**Need.** A vapour at 1200 K is to be used for absorption from its ground level. Each atom has one outer p electron, and spin-orbit coupling splits its level in two: $j=1/2$ below (2 states), $j=3/2$ above (4 states). The upper level must hold less than 1% of the lower level's population. Choose the nuclear charge $Z$ from 13, 31, 49 and 81.

**Turn the need into an energy.** With splitting $\Delta$, the population ratio is $2e^{-\Delta/kT}$. Keeping it below 0.01 requires

$$\Delta > kT\ln 200 = 0.103\ \text{eV}\times 5.30 \approx 0.55\ \text{eV}.$$

**Find that energy on the map.** The black dots are neutral model atoms, each with a fixed, screened potential. Their height is the level spacing $dE/dn$, which is Planck's constant divided by the period of the electron's in-and-out motion. A larger spacing means more frequent visits to the nucleus, where the coupling arises. To leading order,

$$\Delta \approx \tfrac14(\alpha Z)^2\,\frac{dE}{dn},\qquad \alpha\approx\tfrac1{137},$$

and the sloping lines join points of equal $\Delta$. The squares are ions with a single electron, so they play no part in this choice.

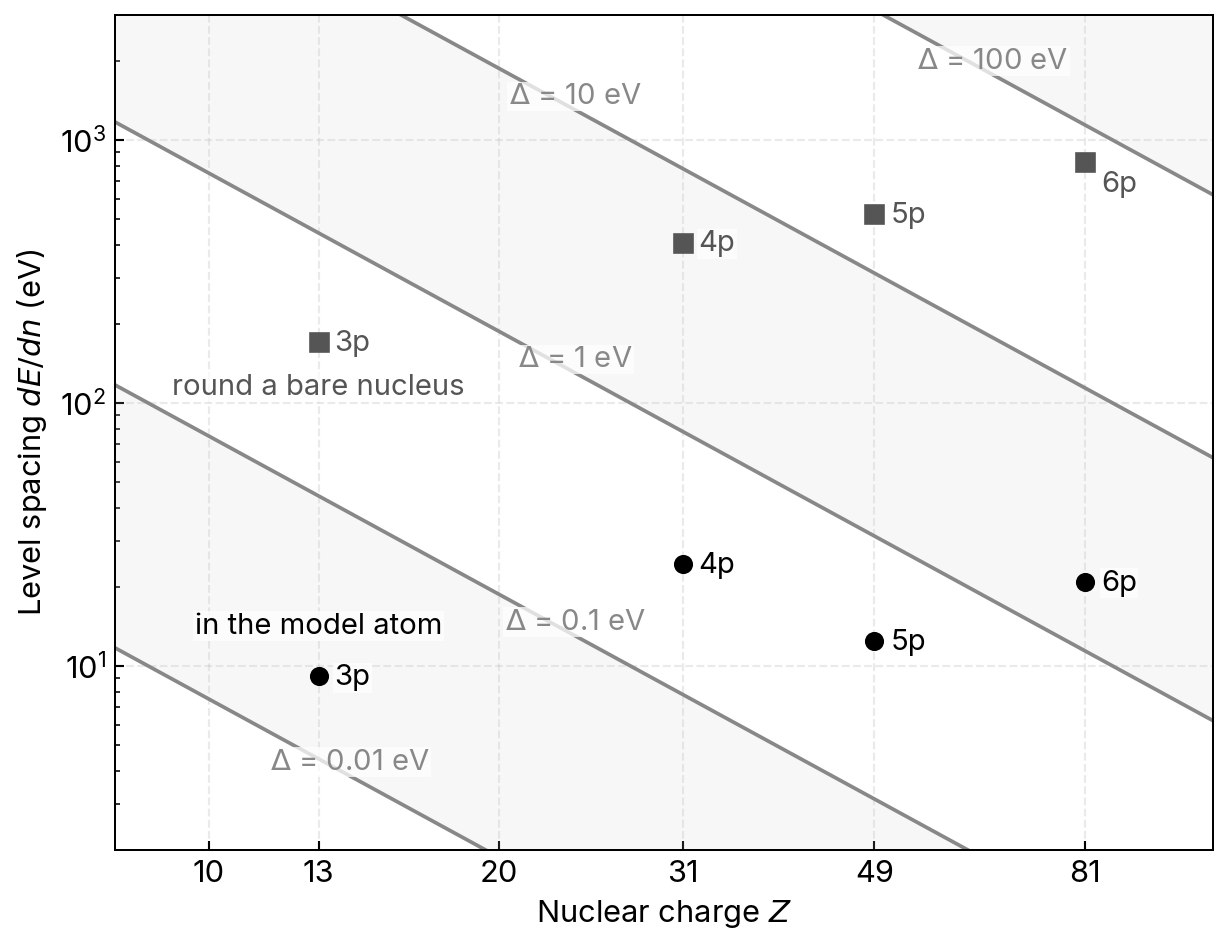

At fixed $Z$, $\Delta$ is proportional to height. Our limit is therefore a line parallel to those drawn, about three quarters of the way up from $\Delta=0.1$ eV to $\Delta=1$ eV on the logarithmic scale. Only one black dot lies above it.

**Choice: $Z=81$, outer level 6p.** For its splitting, go straight down from the dot to the 1 eV line and divide the two heights. The ratio, about 1.8, is $\Delta$ in eV.

**Margin.** The splitting exceeds the need by a factor of $1.8/0.55\approx3.3$. The model illustrates the trend and does not predict real elements, so the choice needs a check. A fully relativistic calculation in the same potential gives a larger splitting, 3.1 eV, but the measured value for thallium, the real element with $Z=81$, is 0.97 eV. That still leaves a factor of about 1.8, and a population ratio of

$$2e^{-0.97/0.103}\approx 2\times10^{-4},$$

or 0.02%. The choice stands, and the measured margin is the one to design with.

**If only $Z=49$ were available.** Compare its dot with the 4p dot: it sits lower, yet closer to the 1 eV line, because the factor $Z^2$ outweighs the smaller spacing. Read its $\Delta$ by the same division of heights. The highest temperature that meets the 1% limit is then

$$T_{\max}\approx 1200\ \text{K}\times\frac{\Delta}{0.55\ \text{eV}}.$$

For this model atom you should find a little under 900 K.